# Equal reducing power of H₂/H₂O and CO/CO₂

## Statement

Two separate ideal-gas mixtures have the fixed ratios $a=p_{\mathrm{H_2}}/p_{\mathrm{H_2O}}$ and $b=p_{\mathrm{CO}}/p_{\mathrm{CO_2}}$. For

$$\mathrm{CO+H_2O=CO_2+H_2}$$

let $\Delta H^\circ$ and $\Delta S^\circ$ be independent of temperature. If $\Delta H^\circ<0$ and $\Delta S^\circ-R\ln(a/b)<0$, the mixtures have equal oxygen potential at

$$T^*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln(a/b)} .$$

Hydrogen is the stronger reductant above $T^*$, carbon monoxide below it.

**Conventions.** The oxygen potential is $\mu=RT\ln(p_{\mathrm{O_2}}/p^\circ)$ per mole of O₂, with $p^\circ=1$ bar. It is $\mu_H$ in the hydrogen mixture and $\mu_C$ in the carbon monoxide mixture. A pure oxide MO on a pure contact metal M coexists with M at a potential $\mu_M(T)$, and a gas with $\mu<\mu_M$ drives its reduction. The lower potential therefore marks the stronger reductant.

**Model case.** Take $a=b=1$ at 1300 K, with assumed values $\Delta H^\circ=$ −36 kJ/mol and $\Delta S^\circ=$ −33 J/(mol K). Then $T^*=$ 1090 K.

## Wrong attempt

*This argument is wrong, and so is its answer.*

1. For $a=b$, the difference in oxygen potential is $\mu_H-\mu_C=-2\Delta G^\circ$.
2. The reaction is exothermic, so $\Delta G^\circ=\Delta H^\circ<0$ at every temperature.
3. Hence $\mu_H-\mu_C=-2\Delta H^\circ>0$, and CO is the stronger reductant at every temperature. At 1300 K its potential is lower by 72 kJ per mole of O₂.

## Symptom

At constant pressure $d\Delta G^\circ/dT=-\Delta S^\circ$. By line 1, $\mu_H-\mu_C$ must therefore have the slope $2\Delta S^\circ=$ −66 J/(mol K). The result of line 3 has slope zero.

## Faulty line

Line 2 drops the entropy term. The correct relation is $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$. With both $\Delta H^\circ$ and $\Delta S^\circ$ negative, it changes sign at $T=\Delta H^\circ/\Delta S^\circ$.

## Mended derivation

Let $K_H$ and $K_C$ be the equilibrium constants of $\mathrm{H_2+\tfrac12O_2=H_2O}$ and $\mathrm{CO+\tfrac12O_2=CO_2}$. Mass action gives

$$\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/2}=\frac{1}{K_H a}\quad\text{and}\quad\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/2}=\frac{1}{K_C b}$$

in the two mixtures. Therefore

$$\mu_H-\mu_C=2RT\ln\frac{K_C}{K_H}-2RT\ln\frac ab .$$

Subtracting the first reaction from the second gives $\mathrm{CO+H_2O=CO_2+H_2}$, so $RT\ln(K_C/K_H)=-\Delta G^\circ$. Inserting $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ yields

$$\mu_H-\mu_C=-2\Delta H^\circ+2T\left(\Delta S^\circ-R\ln\frac ab\right)$$

$$\phantom{\mu_H-\mu_C}=2\left(\Delta S^\circ-R\ln\frac ab\right)(T-T^*).$$

The first bracket is negative by premise. The difference is thus zero at $T^*$, negative above it and positive below it, which proves the statement.

## Size of the error

For $a=b=1$ at 1300 K:

| Quantity | Attempt | Mended |
|---|---:|---:|
| $\mu_H-\mu_C$ in kJ per mole of O₂ | 72 | −13.8 |
| Stronger reductant | CO | H₂ |

The attempt is too high by $-2T\Delta S^\circ=$ 85.8 kJ per mole of O₂. It overstates the ratio of the oxygen pressure in the hydrogen mixture to that in the carbon monoxide mixture by the factor $\exp(-2\Delta S^\circ/R)=$ 2800.

The difference in oxygen potential $\mu_H-\mu_C$ is plotted against temperature for $a=b=1$, with $\Delta H^\circ=$ −36 kJ/mol and $\Delta S^\circ=$ −33 J/(mol K) held fixed. The attempt gives a constant positive value, whereas the mended result falls with temperature and changes sign at $T^*=$ 1090 K. The gap between the two lines, which is the error of the attempt, widens as the temperature rises.

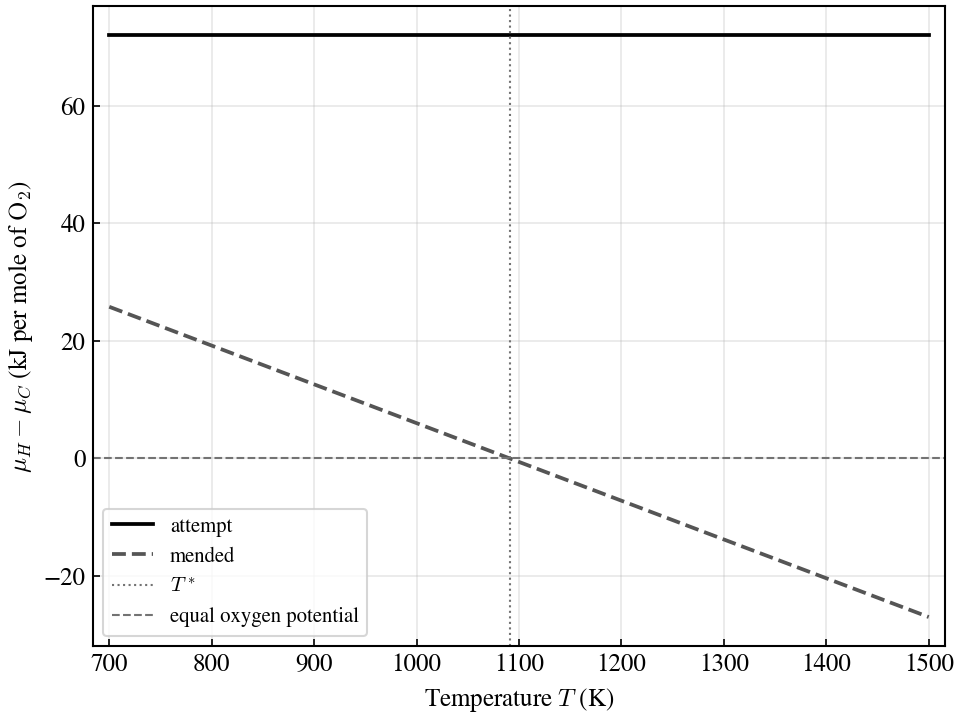

An oxide film with $\mu_H<\mu_M<\mu_C$ is driven to reduction by the hydrogen mixture but not by the carbon monoxide mixture. The attempt excludes this case, because its order $\mu_C<\mu_H$ would make CO reduce every oxide that H₂ reduces.